# Unheralded correlation as a measure of Schmidt number

## Statement

A pulsed source emits photon pairs into a signal arm and an idler arm. The idler is ignored, and the signal is detected over the whole pulse. Let $N$ be the total signal photon number per pulse and

$$g^{(2)}=\frac{\langle N(N-1)\rangle}{\langle N\rangle^2}.$$

If the pair amplitude has Schmidt weights $\lambda_k$ with $\sum_k\lambda_k=1$, then in the limit of weak pumping

$$g^{(2)}=1+\frac1K,\qquad K=\frac{1}{\sum_k\lambda_k^2}.$$

Linear loss that is the same for all signal modes leaves $g^{(2)}$ unchanged at any pump strength. Loss in the idler arm has no influence either, because it does not change the reduced state of the signal.

At finite pump strength $g$, defined below, the correlation is

$$g^{(2)}(g)=1+\frac{\sum_k n_k^2}{\left(\sum_k n_k\right)^2},\qquad n_k=\sinh^2\!\left(g\sqrt{\lambda_k}\right).$$

**Premises.** The pump is classical, undepleted and identical from pulse to pulse. The signal contains no light other than that of the pairs. The output state is $U|0\rangle$ with

$$U=\exp\Big[g\sum_{jl}\Phi_{jl}\,a_j^\dagger b_l^\dagger-\text{h.c.}\Big],\qquad \sum_{jl}|\Phi_{jl}|^2=1,\quad g>0,$$

where $a_j$ and $b_l$ are orthonormal signal and idler modes.

## Smallest model: a ring with three frequency bins

Consider spontaneous four-wave mixing in a silicon nitride ring. The signal resonance and the idler resonance are each represented by three frequency bins, with offsets $j,l\in\{-1,0,1\}$ from the line centre. Energy conservation ties $j+l$ to the summed offset of the two pump photons. A transform-limited pulse longer than the photon lifetime is modelled by a pump spectrum that favours $j+l=0$: the pair amplitude is proportional to 1 for $j+l=0$, to $b$ for $|j+l|=1$, and to 0 for $|j+l|=2$, with $0\le b<1/\sqrt2$. With rows $j$ and columns $l$ in ascending order,

$$\Phi=\frac{1}{\sqrt{3+4b^2}}\begin{pmatrix}0&b&1\\ b&1&b\\ 1&b&0\end{pmatrix}.$$

The closed-form solution is

$$\lambda_{1,3}=\frac{(1\pm\sqrt2\,b)^2}{3+4b^2},\qquad \lambda_2=\frac{1}{3+4b^2},\qquad K=\frac{(3+4b^2)^2}{3+24b^2+8b^4}.$$

For an assumed $b$ of 0.1, the model gives

- Schmidt weights 0.429, 0.329 and 0.242;
- Schmidt number $K$ = 2.852;
- weak-pump correlation $1+1/K$ = 1.3507.

Three bins are the fewest that can serve here. With $M$ Schmidt pairs, the Cauchy–Schwarz inequality gives $1=(\sum_k\lambda_k)^2\le M\sum_k\lambda_k^2$, hence $K\le M$, and the present $K$ exceeds 2.

At $b=0$ the three weights are equal. Then $K=3$ and $g^{(2)}=4/3$ for every $g>0$, so this case of the model obeys the general statement without the weak-pump limit.

## Proof

**1. Schmidt modes.** The singular value decomposition of the pair amplitude is

$$\Phi_{jl}=\sum_k\sqrt{\lambda_k}\,u_k(j)\,v_k(l).$$

Define $A_k^\dagger=\sum_j u_k(j)a_j^\dagger$ and $B_k^\dagger=\sum_l v_k(l)b_l^\dagger$. Operators of different $k$ commute, and $U$ factorises:

$$U=\prod_k\exp\!\left[r_k\left(A_k^\dagger B_k^\dagger-A_kB_k\right)\right],\qquad r_k=g\sqrt{\lambda_k}.$$

**2. Moments of one mode.** The commutators $[A_k,A_k^\dagger]=[B_k,B_k^\dagger]=1$ give

$$U^\dagger A_kU=A_k\cosh r_k+B_k^\dagger\sinh r_k .$$

Acting on the vacuum once and twice yields

$$U^\dagger A_kU|0\rangle=\sinh r_k\,B_k^\dagger|0\rangle,\qquad U^\dagger A_k^2U|0\rangle=\sinh^2 r_k\,B_k^{\dagger2}|0\rangle .$$

The squared norms of these vectors are the factorial moments of $N_k=A_k^\dagger A_k$:

$$\langle N_k\rangle=\sinh^2r_k=n_k,\qquad \langle N_k(N_k-1)\rangle=2n_k^2 .$$

**3. Sum over modes.** The unitary change from $a_j$ to $A_k$ preserves the total number, so $N=\sum_kN_k$. Different Schmidt modes are independent, and therefore

$$\langle N(N-1)\rangle=\sum_k2n_k^2+\sum_{k\ne l}n_kn_l=\Big(\sum_kn_k\Big)^2+\sum_kn_k^2 .$$

Division by $\langle N\rangle^2=(\sum_kn_k)^2$ gives the finite-pump formula.

**4. Weak pumping.** The series $\sinh^2x=x^2+x^4/3+\dots$ gives $n_k=g^2\lambda_k+g^4\lambda_k^2/3+\dots$. With $P_m=\sum_k\lambda_k^m$,

$$g^{(2)}(g)=1+P_2+\tfrac23\,g^2\left(P_3-P_2^2\right)+O(g^4).$$

The limit $g\to0$ is $1+P_2=1+1/K$. The coefficient of $g^2$ is not negative, since Cauchy–Schwarz gives $P_2^2=(\sum_k\lambda_k^{1/2}\lambda_k^{3/2})^2\le P_1P_3=P_3$.

**5. Uniform loss.** A common power transmission $\eta>0$ replaces $a_j$ by $\sqrt\eta\,a_j+\sqrt{1-\eta}\,c_j$, with the modes $c_j$ in vacuum. In normally ordered moments the vacuum terms vanish. Thus $\langle N\rangle$ acquires a factor $\eta$ and $\langle N(N-1)\rangle$ a factor $\eta^2$, which cancel in $g^{(2)}$. $\blacksquare$

**The three-bin solution.** Reversing the order of the idler bins turns the matrix in $\Phi$ into $1+bX$, where $X$ has ones beside the diagonal and zeros elsewhere. The eigenvalues of $X$ are $0$ and $\pm\sqrt2$. The singular values before normalisation are therefore $1$ and $1\pm\sqrt2\,b$. Their squares sum to $3+4b^2$, and their fourth powers sum to $3+24b^2+8b^4$. This yields the stated weights and $K$.

## Where the excess comes from

The two-pair part of the state shows the origin of the term $1/K$. Let $\Psi^\dagger=\sum_k\sqrt{\lambda_k}A_k^\dagger B_k^\dagger$. To leading order this part is $\tfrac12g^2\Psi^{\dagger2}|0\rangle$, where

$$\Psi^{\dagger2}|0\rangle=\sum_k\lambda_kA_k^{\dagger2}B_k^{\dagger2}|0\rangle+2\sum_{k<l}\sqrt{\lambda_k\lambda_l}\,A_k^\dagger B_k^\dagger A_l^\dagger B_l^\dagger|0\rangle .$$

Two pairs in the same Schmidt mode contribute $4\lambda_k^2$ to the squared norm, because each arm supplies a bosonic factor of 2. Pairs in different modes contribute $4\lambda_k\lambda_l$ for each $k<l$. The sum is

$$4P_2+2(1-P_2)=2(1+P_2).$$

The two-pair probability is therefore $\tfrac12g^4(1+1/K)$ to leading order. Since $N(N-1)=2$ for two signal photons and $\langle N\rangle=g^2$ to leading order, the ratio is again $1+1/K$.

## Comparison with the general statement

The table applies the finite-pump formula to the three-bin ring at three assumed pump strengths. The fourth column is the difference $g^{(2)}(g)-(1+1/K)$, and the last is its leading term $\tfrac23g^2(P_3-P_2^2)$.

| $g$ | $\langle N\rangle$ before loss | $g^{(2)}(g)$ | Difference | Leading term |
|---|---|---|---|---|
| 0.2 | 0.0402 | 1.3508 | 1.49 × 10⁻⁴ | 1.49 × 10⁻⁴ |
| 1 | 1.12 | 1.3545 | 0.00383 | 0.00373 |
| 2 | 6.28 | 1.3669 | 0.0163 | 0.0149 |

The difference grows through the three rows, because $\sinh^2$ favours the mode with the largest weight. Reading $K$ from $g^{(2)}$ thus calls for the limit of small $g$, unless the weights are equal.

How far does the correlation drift from its weak-pump value as the pump grows, and how does this depend on the Schmidt weights? The plot shows $g^{(2)}(g)$ of the three-bin ring for four assumed values of $b$, each held fixed along its curve. Every curve starts close to its own $1+1/K$ at the left edge; the one for $b=0$ stays flat, while the others rise, and the rise is larger for larger $b$.

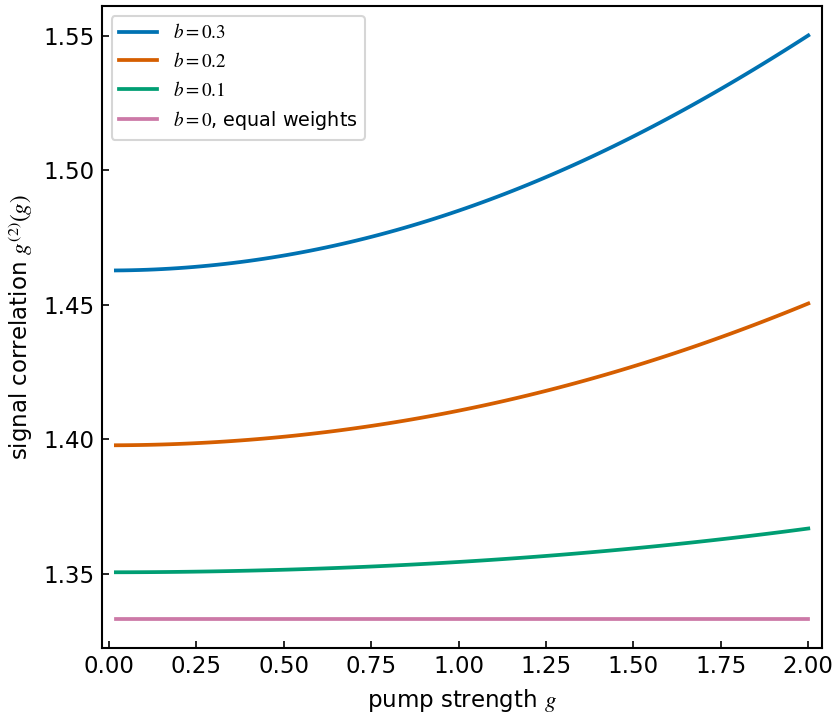

The inversion is $K=1/(g^{(2)}-1)$. A small uncertainty $\delta g^{(2)}$ propagates in magnitude to

$$\delta K=K^2\,\delta g^{(2)} .$$

For an assumed uncertainty of 0.01 in $g^{(2)}$, the model ring has $\delta K$ = 0.0813.

## Why the loss must be uniform

Define the signal coherence matrix $\Gamma_{jl}=\langle a_l^\dagger a_j\rangle$. Its eigenvalues are the $n_k$, so the finite-pump formula can be written as

$$g^{(2)}=1+\frac{\operatorname{Tr}\Gamma^2}{(\operatorname{Tr}\Gamma)^2}.$$

The unheralded signal is a zero-mean Gaussian state with $\langle a_ja_l\rangle=0$. A passive linear filter with amplitude matrix $t$ preserves these properties and changes $\Gamma$ to $t\Gamma t^\dagger$. The trace formula therefore also holds behind the filter. Uniform loss multiplies $\Gamma$ by $\eta$, which cancels.

To leading order in weak pumping, $\Gamma=g^2\Phi\Phi^\dagger$. Suppose a filter passes the bins $j=-1,0$ and blocks $j=1$. The remaining two-by-two block gives

$$g^{(2)}=1+\frac{2+14b^2+5b^4}{(2+3b^2)^2}.$$

For the model ring this is 1.519, and $1/(g^{(2)}-1)$ becomes 1.93. This number describes the transmitted light, not the pair amplitude produced in the ring. If one bin alone passes, $\Gamma$ has a single nonzero eigenvalue and $g^{(2)}=2$, whatever the value of $K$.

## Reading with click detectors

Let a balanced splitter send the signal to two threshold detectors without dark counts. Each detector has total efficiency $\mu$ for all modes, counted from the ring output and including the splitter factor $1/2$. Each Schmidt mode of the signal is thermal, so the probability that one detector stays silent is

$$S(\mu)=\langle{:}e^{-\mu N}{:}\rangle=\prod_k\frac{1}{1+\mu n_k}.$$

The coincidence probability divided by the product of the single-click probabilities is

$$R(\mu)=\frac{1-2S(\mu)+S(2\mu)}{[1-S(\mu)]^2}.$$

The expansion $S(\mu)=1-\mu\langle N\rangle+\tfrac12\mu^2\langle N(N-1)\rangle-\dots$ gives $R\to g^{(2)}$ as $\mu\to0$. For the model ring at $g$ = 1 and an assumed $\mu$ of 0.2, $R$ = 1.265, which lies below $g^{(2)}$ = 1.355. The click ratio thus depends on loss at finite $\mu$, although $g^{(2)}$ itself does not.